\section*{Orbital overlap and the bonding--antibonding gap of a metal--silicon bond}

A metal d level and a silicon p level, separated by $D$ and coupled by $V$, form a bonding and an antibonding level a distance $\sqrt{D^2+4|V|^2}$ apart, provided the two orbitals are orthogonal. When the orbitals have an overlap $S$, this gap and its logarithmic volume derivative acquire corrections that begin at order $S^2$. For the model of a Ti--Si bond in C54 TiSi$_2$ specified below, whose parameters are all assumed, the first correction raises the gap by 3.2\,\% and the magnitude of the derivative by 6.1\,\%.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The bond is described by a one-electron Hamiltonian $\hat H$ restricted to two real, normalised orbitals: a metal orbital $\phi_{\mathrm d}$ and a silicon orbital $\phi_{\mathrm p}$, both of $\sigma$ symmetry about the bond axis. The diagonal matrix elements are $\varepsilon_{\mathrm d}$ and $\varepsilon_{\mathrm p}$, the off-diagonal element is $H_{\mathrm{dp}}$, and the overlap is $S=\langle\phi_{\mathrm d}|\phi_{\mathrm p}\rangle$. The level separation, the mean level and the coupling are defined by
\begin{equation}
D=\varepsilon_{\mathrm d}-\varepsilon_{\mathrm p},\qquad
\bar\varepsilon=\frac{\varepsilon_{\mathrm d}+\varepsilon_{\mathrm p}}{2},\qquad
V=H_{\mathrm{dp}}-S\bar\varepsilon .
\label{eq:def}
\end{equation}
\item The coupling depends on the bond length $d$ through the Harrison scaling law
\begin{equation}
V=\eta\,\frac{\hbar^2 r_{\mathrm d}^{3/2}}{m_e d^{7/2}}
=\eta\,\frac{\hbar^2}{m_e d^2}\left(\frac{r_{\mathrm d}}{d}\right)^{3/2},
\label{eq:harrison}
\end{equation}
where $m_e$ is the electron mass, and the d-state radius $r_{\mathrm d}$ and the number $\eta\neq0$ are constants. The sign of $\phi_{\mathrm p}$ is chosen so that $V<0$.
\item A change of the volume $\Omega$ scales all lengths alike, so that $d\propto\Omega^{1/3}$ and $V\propto\Omega^{-a}$ with $a=7/6$.
\item The separation $D$ does not depend on $\Omega$.
\item The orbitals are orthogonal: $S=0$.
\end{enumerate}

The fifth premise is the one to be dropped. It is replaced by the power law
\begin{equation}
S\propto d^{-3b}\propto\Omega^{-b},\qquad b>0,\qquad |S|<1 ,
\label{eq:Slaw}
\end{equation}
and the first four premises are kept. The gap between the two levels is called $W$, and its logarithmic volume derivative is $\gamma=\mathrm{d}\ln W/\mathrm{d}\ln\Omega$. A subscript $0$ marks values for orthogonal orbitals. The abbreviations
\begin{equation}
f=\frac{4|V|^2}{D^2+4|V|^2},\qquad g=1-f,\qquad s=S^2
\label{eq:fgs}
\end{equation}
satisfy $0<f\le1$, $0\le g<1$ and $0\le s<1$.

\subsection*{Statement}

\paragraph{Orthogonal orbitals.} Under the five premises,
\begin{equation}
W_0=\sqrt{D^2+4|V|^2},\qquad
\gamma_0=-af=-\frac{7}{6}\,\frac{4|V|^2}{D^2+4|V|^2}.
\label{eq:zero}
\end{equation}

\paragraph{Overlapping orbitals.} With Eq.~\eqref{eq:Slaw} in place of the fifth premise, the gap is
\begin{equation}
W=\frac{\sqrt{(1-s)D^2+4|V|^2}}{1-s}=W_0\,\frac{\sqrt{1-gs}}{1-s},
\label{eq:W}
\end{equation}
and its logarithmic volume derivative is
\begin{equation}
\gamma=\frac{-af+bgs}{1-gs}-\frac{2bs}{1-s}.
\label{eq:gamma}
\end{equation}

\paragraph{First correction.} Neither quantity has a term linear in $S$. Writing $W=W_0+\delta W+O(S^4)$ and $\gamma=\gamma_0+\delta\gamma+O(S^4)$, one has
\begin{equation}
\frac{\delta W}{W_0}=\frac{1+f}{2}\,S^2,\qquad
\delta\gamma=-\bigl[af(1-f)+b(1+f)\bigr]S^2 .
\label{eq:first}
\end{equation}
Overlap therefore widens the gap and makes it more sensitive to volume.

\paragraph{Remainder.} For $S\neq0$, the part of $\gamma$ that the first correction omits obeys
\begin{equation}
0<\gamma_0+\delta\gamma-\gamma\le\bigl(afg^2+2b\bigr)\frac{s^2}{1-s}.
\label{eq:bound}
\end{equation}

\subsection*{Where orthogonality enters}

A trial state $\psi=u_{\mathrm d}\phi_{\mathrm d}+u_{\mathrm p}\phi_{\mathrm p}$ with real coefficients has the energy
\begin{equation}
E=\frac{\varepsilon_{\mathrm d}u_{\mathrm d}^2+\varepsilon_{\mathrm p}u_{\mathrm p}^2+2H_{\mathrm{dp}}u_{\mathrm d}u_{\mathrm p}}
{u_{\mathrm d}^2+u_{\mathrm p}^2+2Su_{\mathrm d}u_{\mathrm p}} .
\label{eq:rayleigh}
\end{equation}
By the Rayleigh--Ritz principle the two levels are the stationary values of this quotient. Setting its derivatives with respect to both coefficients to zero gives two homogeneous linear equations, which have a nonzero solution when
\begin{equation}
\det(\mathsf H-E\,\mathsf M)=0,\qquad
\mathsf H=\begin{pmatrix}\varepsilon_{\mathrm d}&H_{\mathrm{dp}}\\ H_{\mathrm{dp}}&\varepsilon_{\mathrm p}\end{pmatrix},\qquad
\mathsf M=\begin{pmatrix}1&S\\ S&1\end{pmatrix}.
\label{eq:secular}
\end{equation}
The eigenvalues of $\mathsf M$ are $1\pm S$, so the norm of every nonzero trial state is positive for $|S|<1$.

Orthogonality enters in two places. First, it removes the cross term from the denominator of Eq.~\eqref{eq:rayleigh} and turns $\mathsf M$ into the unit matrix. Second, it makes $H_{\mathrm{dp}}$ independent of the zero of energy. Adding a constant $C$ to $\hat H$ adds $C$ to $\bar\varepsilon$ and $CS$ to $H_{\mathrm{dp}}$, so for $S\neq0$ the value of $H_{\mathrm{dp}}$ depends on where the zero is put. The combination $V$ of Eq.~\eqref{eq:def} is unchanged by this shift and reduces to $H_{\mathrm{dp}}$ at $S=0$. For this reason the scaling law \eqref{eq:harrison} is imposed on $V$.

With $S=0$, Eq.~\eqref{eq:secular} reads $(E-\bar\varepsilon)^2=D^2/4+V^2$, and its roots are $\bar\varepsilon\pm W_0/2$. The third premise gives $\mathrm{d}V/\mathrm{d}\ln\Omega=-aV$. At fixed $D$ it follows that
\begin{equation}
\gamma_0=\frac{1}{2W_0^2}\,\frac{\mathrm{d}(4|V|^2)}{\mathrm{d}\ln\Omega}=-a\,\frac{4|V|^2}{W_0^2},
\end{equation}
which proves Eq.~\eqref{eq:zero}.

\subsection*{Proof of the corrected gap}

Measure the energy from the mean level, $x=E-\bar\varepsilon$. The diagonal elements of $\mathsf H-E\,\mathsf M$ become $\pm D/2-x$, and the off-diagonal element becomes $V-xS$. The determinant vanishes when
\begin{equation}
(1-S^2)\,x^2+2VS\,x-V^2-\frac{D^2}{4}=0 .
\label{eq:quadratic}
\end{equation}
One quarter of the discriminant of this quadratic is
\begin{equation}
V^2S^2+(1-S^2)\left(V^2+\frac{D^2}{4}\right)=V^2+(1-S^2)\frac{D^2}{4},
\end{equation}
so the bonding level $E_-$ and the antibonding level $E_+$ are
\begin{equation}
E_\pm=\bar\varepsilon-\frac{VS}{1-s}\pm\frac{\sqrt{(1-s)D^2+4|V|^2}}{2(1-s)} .
\label{eq:levels}
\end{equation}
Their difference is the first form in Eq.~\eqref{eq:W}. The second form follows from $D^2=gW_0^2$ and $4|V|^2=fW_0^2$.

The term $-VS/(1-s)$ in Eq.~\eqref{eq:levels} is of first order in $S$, and for $V<0<S$ it raises the midpoint of the pair. Being common to both levels, it cancels in the gap. The remaining dependence on overlap is through $s=S^2$, and expansion of Eq.~\eqref{eq:W} gives
\begin{equation}
\frac{W}{W_0}=\left(1-\frac{gs}{2}\right)(1+s)+O(s^2)=1+\frac{1+f}{2}\,s+O(s^2),
\end{equation}
which is the first of Eqs.~\eqref{eq:first}.

\subsection*{Proof of the corrected volume derivative}

The logarithm of the gap is
\begin{equation}
\ln W=\tfrac{1}{2}\ln\bigl[(1-s)D^2+4|V|^2\bigr]-\ln(1-s).
\end{equation}
Two quantities in it vary with volume, at the rates $\mathrm{d}V^2/\mathrm{d}\ln\Omega=-2aV^2$ and $\mathrm{d}s/\mathrm{d}\ln\Omega=-2bs$. The chain rule gives
\begin{equation}
\gamma=\frac{-4a|V|^2+bsD^2}{(1-s)D^2+4|V|^2}-\frac{2bs}{1-s},
\end{equation}
and division of the numerator and denominator of the first fraction by $W_0^2$ yields Eq.~\eqref{eq:gamma}.

Since $gs<1$ and $s<1$, both denominators in Eq.~\eqref{eq:gamma} expand in convergent geometric series. Collecting equal powers of $s$ gives
\begin{equation}
\gamma=-af-\sum_{n=1}^{\infty}c_n s^n,\qquad c_n=afg^n+b\,(2-g^n).
\label{eq:series}
\end{equation}
The coefficient $c_1=afg+b(1+f)$ proves the second of Eqs.~\eqref{eq:first}. Every $c_n$ is positive, so the terms with $n\ge2$ move $\gamma$ in the same direction as the first correction. For these terms $g^n\le g^2$ and $2-g^n\le2$, whence $c_n\le afg^2+2b$. Summing $s^n$ from $n=2$ gives $s^2/(1-s)$ and completes the proof of Eq.~\eqref{eq:bound}.

The two terms of $\delta\gamma$ have different origins. The term $-afgS^2$ remains when $b$ is set to zero: an overlap that is constant in volume changes the weight of the coupling in the gap from $f$ to $f/(1-gs)$. The term $-b(1+f)S^2$ comes from the growth of the overlap under compression. Relative to the uncorrected derivative, their sum is
\begin{equation}
\frac{\delta\gamma}{\gamma_0}=K S^2,\qquad K=1-f+\frac{b}{a}\,\frac{1+f}{f}.
\label{eq:relative}
\end{equation}
Both $1-f$ and $(1+f)/f$ decrease with $f$, so the relative correction is smallest for degenerate levels, where $K=2b/a$, and grows with $|D/V|$. As $f\to0$, $\gamma_0$ tends to zero while $\delta\gamma$ tends to $-bS^2$. The condition for the first correction to be a small fraction of $\gamma_0$ is thus $KS^2\ll1$.

\subsection*{Dependence on the coupling that obeys the scaling law}

The overlapping pair can be replaced by an orthonormal pair through Löwdin's symmetric transformation $\mathsf X=\mathsf M^{-1/2}$. In terms of the Pauli matrices, $\mathsf M=1+S\sigma_x$ and $\mathsf H-\bar\varepsilon\,\mathsf M=(D/2)\sigma_z+V\sigma_x$. The matrix $\mathsf X$ commutes with $\sigma_x$, and moving it past $\sigma_z$ reverses the sign of $S$ in it. Hence $\mathsf X\sigma_x\mathsf X=(\sigma_x-S)/(1-s)$ and $\mathsf X\sigma_z\mathsf X=\sigma_z/\sqrt{1-s}$, so that
\begin{equation}
\mathsf X(\mathsf H-\bar\varepsilon\,\mathsf M)\mathsf X
=-\frac{VS}{1-s}+\frac{\tilde D}{2}\sigma_z+\tilde V\sigma_x,\qquad
\tilde D=\frac{D}{\sqrt{1-s}},\qquad \tilde V=\frac{V}{1-s}.
\label{eq:lowdin}
\end{equation}
The gap keeps the orthogonal form, $W^2=\tilde D^2+4\tilde V^2$. If the second and fourth premises were imposed on $\tilde V$ and $\tilde D$, Eq.~\eqref{eq:zero} would hold for these quantities without correction. Equations~\eqref{eq:first} belong to premises imposed on the matrix elements of the overlapping orbitals.

In the intermediate case, $D$ is fixed and $\tilde V$ obeys the scaling law. Let $W_0$, $f$ and $g$ be formed as before from $D$ and the right-hand side of Eq.~\eqref{eq:harrison}. The gap, now called $W_{\mathrm L}$, satisfies $W_{\mathrm L}^2=W_0^2\,[f+g/(1-s)]$, and the chain rule gives
\begin{equation}
\gamma_{\mathrm L}=-\frac{af+bgs/(1-s)^2}{f+g/(1-s)}
=\gamma_0+g\,(af-b)\,S^2+O(S^4).
\label{eq:gammaL}
\end{equation}
For $g>0$ and $af>b$, this first correction has the opposite sign to $\delta\gamma$. A value for the overlap correction is therefore defined together with the choice of coupling that follows Eq.~\eqref{eq:harrison}.

\subsection*{Size of the correction for a model Ti--Si bond}

One Ti--Si bond of C54 TiSi$_2$ is represented by a Ti 3d orbital and a Si 3p orbital. The assumed parameters are $d=2.6$\,\AA, $r_{\mathrm d}=1.1$\,\AA, $\eta=-3$, $D=1.5$\,eV and $S=0.2$. The overlap is assumed to vary like the dimensionless factor $(r_{\mathrm d}/d)^{3/2}$ of Eq.~\eqref{eq:harrison}, which means $b=1/2$. All the numbers that follow are properties of this two-level model and are not measured properties of TiSi$_2$.

Equation~\eqref{eq:harrison} gives $V=-0.931$\,eV, so that $f=0.606$. With orthogonal orbitals the gap and its logarithmic derivative are
\begin{equation}
W_0=2.390\ \mathrm{eV},\qquad \gamma_0=-0.7073.
\end{equation}
The first corrections, from Eqs.~\eqref{eq:first}, are
\begin{equation}
\delta W=0.077\ \mathrm{eV},\qquad \delta\gamma=-0.0433,
\end{equation}
or 3.2\,\% of $W_0$ and 6.1\,\% of $\gamma_0$. The changed weight of the coupling contributes $-0.0111$ to $\delta\gamma$. The volume dependence of the overlap contributes the larger part, $-0.0321$.

The closed forms \eqref{eq:W} and \eqref{eq:gamma} give $W=2.470$\,eV and $\gamma=-0.7522$. The remainder $\gamma_0+\delta\gamma-\gamma$ is 0.00172, within the bound 0.00185 set by Eq.~\eqref{eq:bound}. The midpoint of the two levels rises by 0.194\,eV, which is more than the whole change of the gap. The slope $\mathrm{d}W/\mathrm{d}\ln\Omega=\gamma W$ changes from $-1.69$\,eV without overlap to $-1.86$\,eV with it.

The table repeats the calculation for other assumed overlaps, with $D$ and $V$ unchanged. Its last row assumes $b=7/6$, for which $S$ is proportional to $V$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$S$ & $b$ & $W$ (eV) & $\gamma_0+\delta\gamma$ & $\gamma$ & $\delta\gamma/\gamma_0$ (\%) \\
\hline
0.1 & $1/2$ & 2.410 & $-0.7181$ & $-0.7182$ & 1.5 \\
0.2 & $1/2$ & 2.470 & $-0.7505$ & $-0.7522$ & 6.1 \\
0.3 & $1/2$ & 2.580 & $-0.8046$ & $-0.8138$ & 13.8 \\
0.2 & $7/6$ & 2.470 & $-0.7934$ & $-0.7971$ & 12.2 \\
\hline
\end{tabular}
\end{center}

If the scaling law is imposed on $\tilde V$ instead, with $S=0.2$ and $b=1/2$, Eq.~\eqref{eq:gammaL} gives a first correction of $+0.0033$, opposite in sign to $\delta\gamma$ and less than a tenth of its magnitude. With the law imposed on $V$ and $b=1/2$, the model has $K=1.53$ in Eq.~\eqref{eq:relative}, and the first correction stays below one tenth of $\gamma_0$ in magnitude for $|S|<0.256$.

Truncating the series \eqref{eq:series} after its first correction gives $\gamma_0+\delta\gamma$, which the figure compares with the closed form \eqref{eq:gamma} as a function of $S$, for $b=1/2$ and $b=7/6$ at fixed $D=1.5$\,eV and $V=-0.931$\,eV. Both leave $\gamma_0$ quadratically, and the closed form lies below the truncated one by a remainder that grows with $S$ and with $b$. The derivative $\gamma_{\mathrm L}$ of Eq.~\eqref{eq:gammaL}, for which the scaling law is imposed on $\tilde V$, is drawn for $b=1/2$ and stays close to $\gamma_0$ over the whole range shown.

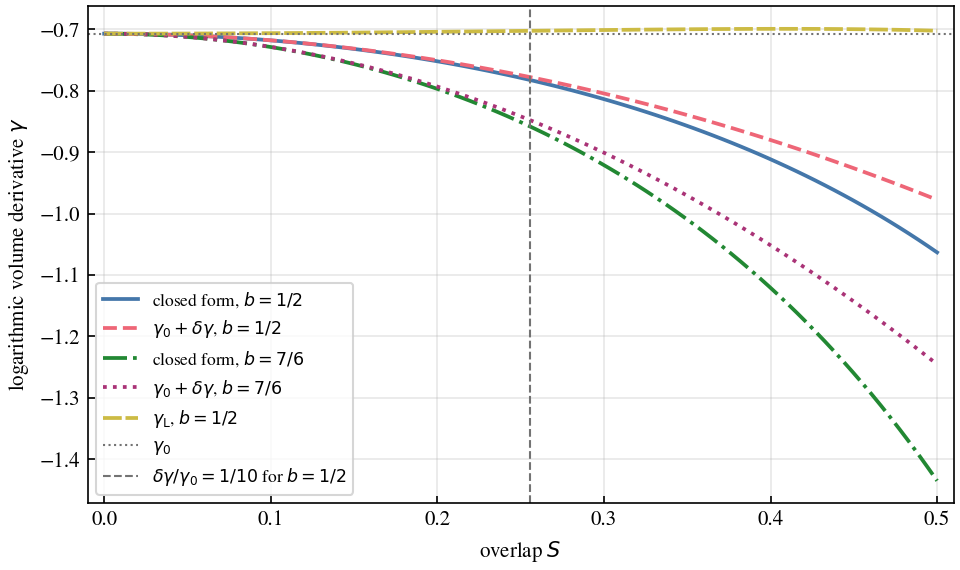

